# Cu KLL: which of the ten final levels is missing, and what do the 2p⁴ lines reveal?

**Question.** Two holes in the 2s and 2p shells of Cu give ten levels, yet my KLL spectrum has nine lines. Four belong to $2s^22p^4$. Their kinetic energies below were made for this exercise and rounded to a tenth of an eV. The errors are independent, with standard deviation $\sigma=$ 0.1 eV, rounding included.

| $J$ of the ion | Kinetic energies (eV) |
|---|---|
| 2 | 7060.3, 7032.0 |
| 0 | 7047.3, 7003.3 |

Which level is missing? Can I infer the Slater integral $F^2(2p,2p)$ and the spin–orbit constant $\zeta$, with errors?

---

**Answer.** The missing level is $2p^4\,{}^3P_1$, and the four energies suffice for both parameters.

**Premises.** The outer shells are spectators without net $L$ or $S$. Spin–orbit coupling acts within each final configuration of the ion, but not on the outgoing electron or in the Coulomb transition operator. Configurations don't mix.

## Counting the lines

The $1s$ hole is an even ${}^2S_{1/2}$ state. The Coulomb operator conserves total $L$, $S$, $J$ and parity of ion plus electron. Total $L=0$ requires the electron's $l$ to equal the ion's $L$, so the ion's parity must be $(-1)^L$.

| Configuration | Levels | Allowed terms |
|---|---|---|
| $2s^02p^6$ (even) | ${}^1S_0$ | ${}^1S$ |
| $2s^12p^5$ (odd) | ${}^1P_1,\ {}^3P_{0,1,2}$ | ${}^1P,\ {}^3P$ |
| $2s^22p^4$ (even) | ${}^1S_0,\ {}^1D_2,\ {}^3P_{0,1,2}$ | ${}^1S,\ {}^1D$ |

This gives five lines in LS coupling, where ${}^3P$ of $2s^12p^5$ is unsplit. In the jj limit the energy depends on the subshells holding the holes, which gives six: $L_1L_1$, $L_1L_2$, $L_1L_3$, $L_2L_2$, $L_2L_3$, $L_3L_3$.

In between, spin–orbit coupling mixes $2p^4$ levels of equal $J$. Thus ${}^3P_2$ borrows from ${}^1D_2$, and ${}^3P_0$ from ${}^1S_0$. But $J=1$ occurs once in $2p^4$, so ${}^3P_1$ stays pure and forbidden. Nine of ten levels are allowed.

## From energies to parameters

Let $a=F^2/25$, and let $\zeta>0$ multiply $\mathbf l\cdot\mathbf s$ for one electron; for holes its sign reverses. Measured from the ${}^3P$ energy at $\zeta=0$, the ion energies are the eigenvalues of

$$H_2=\begin{pmatrix}-\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&6a\end{pmatrix},\qquad
H_0=\begin{pmatrix}\zeta&\sqrt2\,\zeta\\ \sqrt2\,\zeta&15a\end{pmatrix},$$

and $H_1=\zeta/2$. The triplet comes first in each matrix.

Kinetic energy falls as ion energy rises. Let $\Sigma_J$ be the sum of the two kinetic energies for given $J$, and $D_J$ their positive difference. The traces give

$$M=\Sigma_2-\Sigma_0=9a+\tfrac32\zeta,$$

and the $J=2$ splitting gives

$$D_2^2=(6a+\tfrac12\zeta)^2+2\zeta^2=\tfrac49M^2-\tfrac23M\zeta+\tfrac94\zeta^2 .$$

The second form follows by eliminating $a$. Solving for $\zeta$,

$$\zeta=\tfrac29\left(\tfrac23M+R\right),\quad R=\sqrt{9D_2^2-\tfrac{32}{9}M^2},\quad a=\tfrac19\left(M-\tfrac32\zeta\right).$$

The root with $-R$ is negative for these data and is rejected. With $M=$ 41.7 eV and $D_2=$ 28.3 eV, the parameters are $\zeta=$ 13.3 eV and $F^2=$ 60.4 eV.

## Carrying the errors through

The errors of $M$ and $D_2$ are uncorrelated, with variances $4\sigma^2$ and $2\sigma^2$. To first order, $d\zeta=g_M\,dM+g_D\,dD_2$, where

$$g_M=-\frac{\tfrac89M-\tfrac23\zeta}{R},\qquad g_D=\frac{2D_2}{R}.$$

Hence

$$\sigma_\zeta^2=\sigma^2(4g_M^2+2g_D^2),$$

$$\sigma_{F^2}^2=\left(\tfrac{25}{9}\right)^2\sigma^2\left[4(1-\tfrac32g_M)^2+\tfrac92g_D^2\right].$$

**Result:** $\zeta=$ 13.3 ± 0.3 eV and $F^2=$ 60.4 ± 1.7 eV. A common shift of the energy scale cancels in both.

## Two checks

**The unused splitting.** The fit predicts

$$D_0=\sqrt{(15a-\zeta)^2+8\zeta^2}=\ 44.06\ \text{eV},$$

against 44.0 eV from the table. Prediction minus reading has standard error 0.22 eV, obtained by differentiating this expression through $M$ and $D_2$ and adding the variance $2\sigma^2$ of the reading. The two agree within it.

**The missing line.** Were it allowed, ${}^3P_1$ would appear at

$$K_1=\tfrac12\Sigma_2+\tfrac13M-\tfrac54\zeta=\ 7043.4\ \text{eV},$$

with variance

$$2\sigma^2\left[(\tfrac56-\tfrac54g_M)^2+(\tfrac13-\tfrac54g_M)^2+(\tfrac54g_D)^2\right],$$

or a standard error of 0.5 eV. The nearest reading is more than five such errors away. By contrast, the mainly triplet states with $J=2$ and $J=0$ have singlet weights of 13% and 24%, which open their Auger channels. Under the stated premises, the gap at $K_1$ marks a level that exists but has no allowed KLL line.

Four of the five curves run through the readings at the fitted $\zeta=$ 13.3 eV, while the fifth, ${}^3P_1$, passes between them with no reading on it. The curves give the kinetic energies for the five $2s^22p^4$ levels against $\zeta$, labelled by their terms at $\zeta=0$, with $F^2=$ 60.4 eV and the ${}^3P$ energy at $\zeta=0$ held fixed.

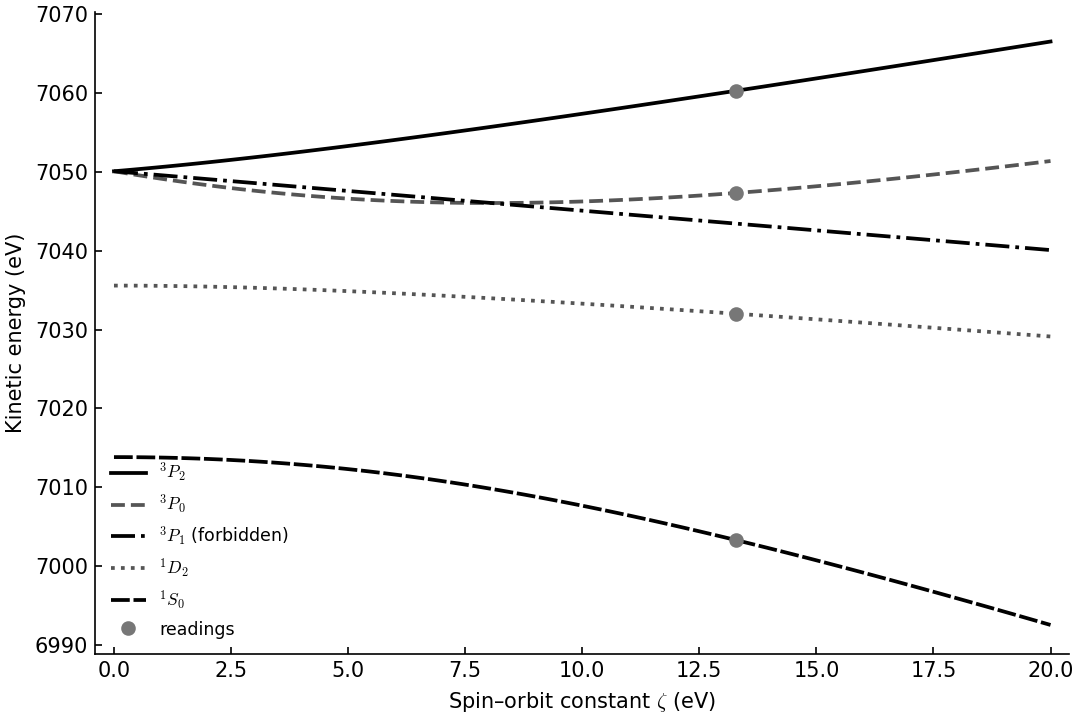

